\textbf{Student:} Suppose that an antiferromagnet does not couple to the applied field. How can it then shift the loop of a ferromagnet, and why should its anisotropy enter the shift?

\textbf{Lecturer:} It exerts a torque on the ferromagnet through the interface. The opposite torque acts on the antiferromagnet, which resists through its anisotropy. The Meiklejohn--Bean model makes this quantitative with four premises, which we state in SI units.

First, the ferromagnet has thickness $t_F$ and a uniform magnetization of fixed magnitude $M$. It rotates coherently in the film plane, at an angle $\beta$ to the $x$ axis, and has no anisotropy within that plane.

Second, the antiferromagnet has thickness $t_{AF}$ and does not couple to the field. Its N\'eel vector is uniform and lies in the plane at an angle $\alpha$ to the $x$ axis. Its uniaxial anisotropy energy per volume is $K_{AF}\sin^2\alpha$, with $K_{AF}>0$.

Third, the interface energy per area is $-J\cos(\beta-\alpha)$, with $J>0$. This sign fixes which sublattice defines the direction of the N\'eel vector.

Fourth, the field $H$ lies along $x$ and is swept slowly, without thermal activation, starting from $\alpha=\beta=0$ at positive $H$. The system stays in a local energy minimum as long as it is one, and otherwise slides down the energy gradient to another.

The energy per area is then
\begin{equation}
E=-\mu_0Mt_FH\cos\beta+K_{AF}t_{AF}\sin^2\alpha-J\cos(\beta-\alpha).
\label{eq:energy}
\end{equation}
We define
\begin{equation}
H_0=\frac{J}{\mu_0Mt_F},\qquad R=\frac{K_{AF}t_{AF}}{J},\qquad u=-\frac{H}{H_0},
\label{eq:scales}
\end{equation}
so that positive $u$ means a field opposing the initial magnetization. Division by $J$ gives
\begin{equation}
e=\frac{E}{J}=u\cos\beta+R\sin^2\alpha-\cos(\beta-\alpha).
\label{eq:reduced}
\end{equation}

\textbf{Student:} A loop need not be a rectangle, so ``shift'' is ambiguous until you define it.

\textbf{Lecturer:} Let $m=\cos\beta$ be the reduced magnetization along $x$. Let $H_\downarrow$ and $H_\uparrow$ be the fields at which $m$ first changes sign on the descending and the ascending sweep. The shift and the coercivity are
\begin{equation}
H_{EB}=\frac{H_\downarrow+H_\uparrow}{2},\qquad H_c=\frac{|H_\uparrow-H_\downarrow|}{2}.
\label{eq:defs}
\end{equation}
For a rigid antiferromagnet, held at $\alpha=0$, Eq.~\eqref{eq:reduced} reduces to $e=(u-1)\cos\beta$. The minimum is at $\beta=0$ for $u<1$ and at $\beta=\pi$ for $u>1$. Both sweeps reverse at $u=1$, so $H_{EB}=-H_0$ and $H_c=0$.

\textbf{Student:} With finite $R$ there are two angles. Setting two derivatives to zero will give you saddle points along with the minima, and it will not tell you which minimum is occupied.

\textbf{Lecturer:} Then we eliminate one angle in a way that keeps track of the minima. Write $c=\cos\alpha$. The terms of Eq.~\eqref{eq:reduced} that contain $\beta$ combine into a single cosine,
\begin{equation}
u\cos\beta-\cos(\beta-\alpha)=-(c-u)\cos\beta-\sin\alpha\sin\beta=-D\cos(\beta-\beta_0),
\end{equation}
where
\begin{equation}
D=\sqrt{1+u^2-2uc},\qquad \cos\beta_0=\frac{c-u}{D},\qquad \sin\beta_0=\frac{\sin\alpha}{D}.
\label{eq:D}
\end{equation}
Hence
\begin{equation}
e=f(\alpha)+D\,[1-\cos(\beta-\beta_0)],\qquad f(\alpha)=R\sin^2\alpha-D.
\label{eq:f}
\end{equation}
For $D>0$ the term added to $f$ is non-negative and has a single minimum per turn of $\beta$, where it vanishes. The local minima of $e$ are therefore those of $f$, with $\beta=\beta_0$ and
\begin{equation}
m=\frac{c-u}{D}.
\label{eq:m}
\end{equation}
The ferromagnet points along the vector sum of the applied field and the interface exchange field, and $D$ is the length of that sum in units of $H_0$.

\textbf{Student:} You divide by $D$, but the two fields can cancel.

\textbf{Lecturer:} Since $D^2=(c-u)^2+\sin^2\alpha$, they cancel at $\alpha=0$, $u=1$ and at $\alpha=\pi$, $u=-1$. At $u=1$ we have $f=R\sin^2\alpha-2|\sin(\alpha/2)|$, which falls on both sides of $\alpha=0$. The same happens around $\alpha=\pi$ at $u=-1$, so the system rests at neither point.

The function $f$ is even, and the states $\pm\alpha$ have the same $m$, so we may take $0\le\alpha\le\pi$. With $dD/d\alpha=u\sin\alpha/D$,
\begin{equation}
f'(\alpha)=\sin\alpha\left(2Rc-\frac{u}{D}\right).
\label{eq:slope}
\end{equation}
For $u\le0$ the bracket is positive wherever $c>0$, so the initial state $\alpha=0$, $m=1$ remains a minimum. For $u>0$ and $c\le0$ the bracket is negative, so $f$ falls towards a minimum at $\alpha=\pi$. In the remaining case, $u>0$ and $c>0$, we multiply the bracket by the positive quantity $D(2RcD+u)$. Thus, for $0<\alpha<\pi/2$, the slope $f'$ has the sign of the cubic
\begin{equation}
g(c)=4R^2c^2(1+u^2-2uc)-u^2.
\label{eq:g}
\end{equation}
Its derivative is
\begin{equation}
\frac{dg}{dc}=8R^2c\,(1+u^2-3uc).
\end{equation}
On $c>0$ the cubic therefore has a single hump: it rises up to $c=(1+u^2)/(3u)$ and falls beyond.

\textbf{Student:} You have just shown that $\alpha=\pi$ is a minimum in every reversed field. What stops the ferromagnet from dragging the N\'eel vector there?

\textbf{Lecturer:} The anisotropy torque $R\sin2\alpha$ reaches the value $R$ at $\alpha=\pi/4$, while the interface torque $\sin(\beta-\alpha)$ cannot exceed $1$. From Eq.~\eqref{eq:reduced},
\begin{equation}
\left.\frac{\partial e}{\partial\alpha}\right|_{\alpha=\pi/4}=R-\sin\left(\beta-\frac{\pi}{4}\right)\ge R-1.
\label{eq:wall}
\end{equation}
Take $R>1$ from here on. The slope at $\alpha=\pi/4$ is then positive for every $\beta$ and every field, and the slope at $\alpha=-\pi/4$ is negative by reflection. No downhill motion leaves the well $|\alpha|<\pi/4$. In terms of the cubic, the same fact reads
\begin{equation}
g\left(\tfrac{1}{\sqrt2}\right)=(u-\sqrt2)^2+2(R^2-1)\left[\left(u-\tfrac{1}{\sqrt2}\right)^2+\tfrac12\right]>0.
\label{eq:edge}
\end{equation}

\textbf{Student:} Confinement does not exclude hysteresis. The well could hold two minima with different $m$, one occupied on each sweep.

\textbf{Lecturer:} We can count them. The well corresponds to $1/\sqrt2<c\le1$. At its lower end $g$ is positive, and a function with a single hump can then have at most one zero in the interval, a simple zero on its falling side. Whether that zero exists is decided by
\begin{equation}
g(1)=4R^2(1-u)^2-u^2=[2R-(2R+1)u]\,[2R-(2R-1)u].
\label{eq:gone}
\end{equation}
This is negative for $u_1<u<u_2$, where
\begin{equation}
u_1=\frac{2R}{2R+1}<1,\qquad u_2=\frac{2R}{2R-1}>1.
\label{eq:ends}
\end{equation}

For positive $u$ outside that range, $g(1)\ge0$, so $g$ is positive in the interior of the interval and $f$ rises throughout $0<\alpha<\pi/4$. The one minimum in the well is $\alpha=0$. There $D=|1-u|$, and Eq.~\eqref{eq:m} gives $m=1$ for $u\le u_1$ and $m=-1$ for $u\ge u_2$.

For $u_1<u<u_2$, the cubic is negative near $c=1$ and changes sign once. As $\alpha$ grows from zero, $f$ first falls and then rises. Apart from its mirror image at $-\alpha$, there is again one minimum, now a canted state, which by Eq.~\eqref{eq:slope} obeys
\begin{equation}
2RcD=u.
\label{eq:canted}
\end{equation}
A simple zero of $g$ depends continuously on $u$, and by Eq.~\eqref{eq:gone} this one reaches $c=1$ at $u_1$ and at $u_2$. So $m$ is a continuous, single-valued function of the field. Both sweeps trace the same curve, and $H_c=0$.

\textbf{Student:} That gives a reversal spread over a range of fields. Where in that range does $m$ vanish?

\textbf{Lecturer:} It vanishes in a canted state, because the collinear states have $m=\pm1$. By Eq.~\eqref{eq:m}, $m=0$ requires $c=u$. Then Eq.~\eqref{eq:D} gives $D=\sqrt{1-c^2}=\sin\alpha$, and Eq.~\eqref{eq:canted} becomes $2Rc\sin\alpha=c$. Since $c>0$ in the well, the crossing is unique and lies at
\begin{equation}
\sin\alpha_0=\frac{1}{2R},\qquad u_0=\cos\alpha_0=\sqrt{1-\frac{1}{4R^2}}.
\label{eq:cross}
\end{equation}
For $R>1$ this gives $\alpha_0<\pi/6$, which is inside the well, so the state is the minimum we have just counted. Restoring the units with Eq.~\eqref{eq:scales}, we obtain
\begin{equation}
\boxed{H_{EB}=-\frac{J}{\mu_0Mt_F}\sqrt{1-\frac{1}{4R^2}},\qquad H_c=0\qquad(R>1).}
\label{eq:result}
\end{equation}
The minus sign places the loop on the side opposite to the initial magnetization. The square root is $\cos\alpha_0$: with the ferromagnet at right angles to the easy axis, the N\'eel vector has yielded by $\alpha_0$, and the interface torque per area that the field must balance is $J\cos\alpha_0$ instead of $J$.

\textbf{Student:} I object on grounds of energy. Both saturated states have $\alpha=0$, so their interface energies differ by $2J$ for any $R>1$. The field has to supply that work. Should the shift not remain $H_0$?

\textbf{Lecturer:} The work fixes an average of the field over the reversal. Write $e=um+w$, with the internal energy $w=R\sin^2\alpha-\cos(\beta-\alpha)$. Along the equilibrium curve both angular derivatives of $e$ vanish, so $de=m\,du$ and therefore $dw=-u\,dm$. As $m$ goes from $1$ to $-1$, $w$ goes from $-1$ to $1$, which gives
\begin{equation}
\frac12\int_{-1}^{1}u\,dm=1.
\label{eq:area}
\end{equation}
The reversing field averaged over $m$ is indeed $H_0$. That average would coincide with the zero crossing if the curve were symmetric about the crossing. But Eq.~\eqref{eq:ends} gives
\begin{equation}
\frac{u_1+u_2}{2}=\frac{4R^2}{4R^2-1}>1>u_0,\qquad u_2-u_1=\frac{4R}{4R^2-1}.
\label{eq:width}
\end{equation}
The crossing lies nearer to the start of the reversal than to its end, so the curve is asymmetric. As $R\to\infty$ the width tends to zero and $u_0$, $u_1$ and $u_2$ all tend to $1$, which recovers the rigid result.

\textbf{Student:} The square root in Eq.~\eqref{eq:result} is real down to $R=1/2$. Your inequality \eqref{eq:wall} shows that $R>1$ suffices to hold the antiferromagnet. It does not show that a smaller $R$ fails.

\textbf{Lecturer:} To show that, take the field $u=\sqrt2$, at which the first term of Eq.~\eqref{eq:edge} vanishes. There the cubic can be written as
\begin{equation}
g(c)=4R^2c^2(3-2\sqrt2\,c)-2=2(R^2-1)-2R^2(\sqrt2\,c-1)^2(2\sqrt2\,c+1).
\label{eq:switch}
\end{equation}
For $R<1$ this is negative for all $c>0$. For $R=1$ it is negative except at $c=1/\sqrt2$, where $f$ has a horizontal inflection and no minimum. We already know that $f$ falls where $c\le0$. So for $R\le1$, at this field, $f$ decreases all the way from $\alpha=0$ to $\alpha=\pi$. The only minimum is $\alpha=\beta=\pi$, and the system must occupy it, whatever path it took at weaker fields. The antiferromagnet has switched.

\textbf{Student:} It might switch back as soon as the field is reduced, and leave a shifted loop after all.

\textbf{Lecturer:} By Eq.~\eqref{eq:slope}, $\alpha=\pi$ remains a minimum for all $u\ge0$, including zero field, so the switch is irreversible. For the rest of the return sweep, note that Eq.~\eqref{eq:reduced} is unchanged by
\begin{equation}
u\to-u,\qquad \alpha\to\alpha+\pi,\qquad \beta\to\beta+\pi,
\label{eq:symmetry}
\end{equation}
which reverses $m$. Cycle the field between $\pm H_{\max}$, with $H_{\max}\ge\sqrt2\,H_0$. The states at the two turning points are $\alpha=\beta=0$ and $\alpha=\beta=\pi$, and the transformation \eqref{eq:symmetry} maps one onto the other. It therefore maps the whole descending sweep onto the ascending one:
\begin{equation}
m_\uparrow(H)=-m_\downarrow(-H),\qquad H_\uparrow=-H_\downarrow.
\end{equation}
Moreover, both factors in Eq.~\eqref{eq:gone} are positive for $0<u<u_1$ at any $R$, so the descending sweep keeps $m=1$ at least as far as $u_1$. The definitions \eqref{eq:defs} then give
\begin{equation}
H_{EB}=0,\qquad H_c\ge\frac{2R}{2R+1}\,H_0>0\qquad(0<R\le1).
\label{eq:below}
\end{equation}
The repeated loop is open and centred on zero field. For $R>1$ this argument does not apply, because the transformation \eqref{eq:symmetry} maps the occupied well onto the well around $\alpha=\pi$, which the system cannot reach. With $J$ and $K_{AF}$ fixed, the boundary $R=1$ defines a critical thickness,
\begin{equation}
t_c=\frac{J}{K_{AF}}.
\label{eq:tc}
\end{equation}
As $t_{AF}$ decreases towards $t_c$, the magnitude of the shift falls to $(\sqrt3/2)H_0$, and at $t_c$ it jumps to zero.

\textbf{Student:} Then how much reversed field can a pinned reference layer take, say CoFe on 8 nm of IrMn?

\textbf{Lecturer:} Treat it as a model bilayer obeying our four premises, with $t_{AF}=8$ nm. We assume $K_{AF}=100$ kJ/m$^3$ for the IrMn layer, $M=1500$ kA/m and $t_F=2.5$ nm for the CoFe layer, and $J=0.4$ mJ/m$^2$ for the interface. These four values are assumed parameters, so the results belong to the model and not to the materials. Equations~\eqref{eq:scales} and \eqref{eq:tc} give
\begin{equation}
R=2,\qquad \mu_0H_0=106.7\ \mathrm{mT},\qquad t_c=4\ \mathrm{nm}.
\end{equation}
Since $R>1$, Eq.~\eqref{eq:result} applies: there is no coercivity, and
\begin{equation}
\mu_0H_{EB}=-103.3\ \mathrm{mT}.
\end{equation}
At this field the N\'eel vector is tilted by $14.5^\circ$, and the magnitude of the shift is 3.18 percent below the rigid value. By Eq.~\eqref{eq:ends}, the reversal is complete at a reversed field of $\mu_0H_0u_2=142.2$ mT. The model reference layer stays fully aligned up to a reversed field of $\mu_0H_0u_1=85.3$ mT, which is smaller than the magnitude of its loop shift.

How much would a different IrMn thickness change the field that the layer can take? The figure shows $m$ from Eqs.~\eqref{eq:m} and \eqref{eq:canted}, the same on both sweeps, for the model bilayer with $R=2$ and for the thicknesses that give $R=5/4$ and $R=6$, all at $\mu_0H_0=106.7$ mT. With a thicker antiferromagnet the layer stays fully aligned up to a larger reversed field and the reversal narrows towards the rigid step at $-H_0$, while the zero crossing moves much less than either end of the reversal.

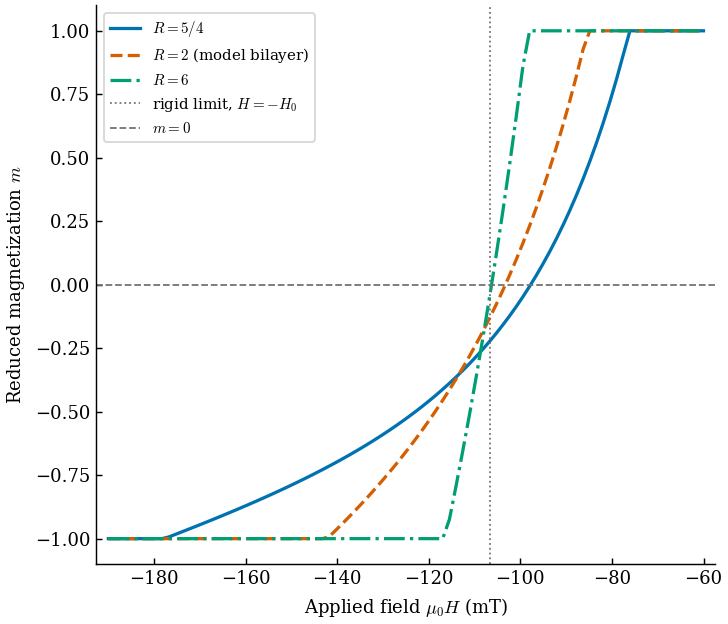

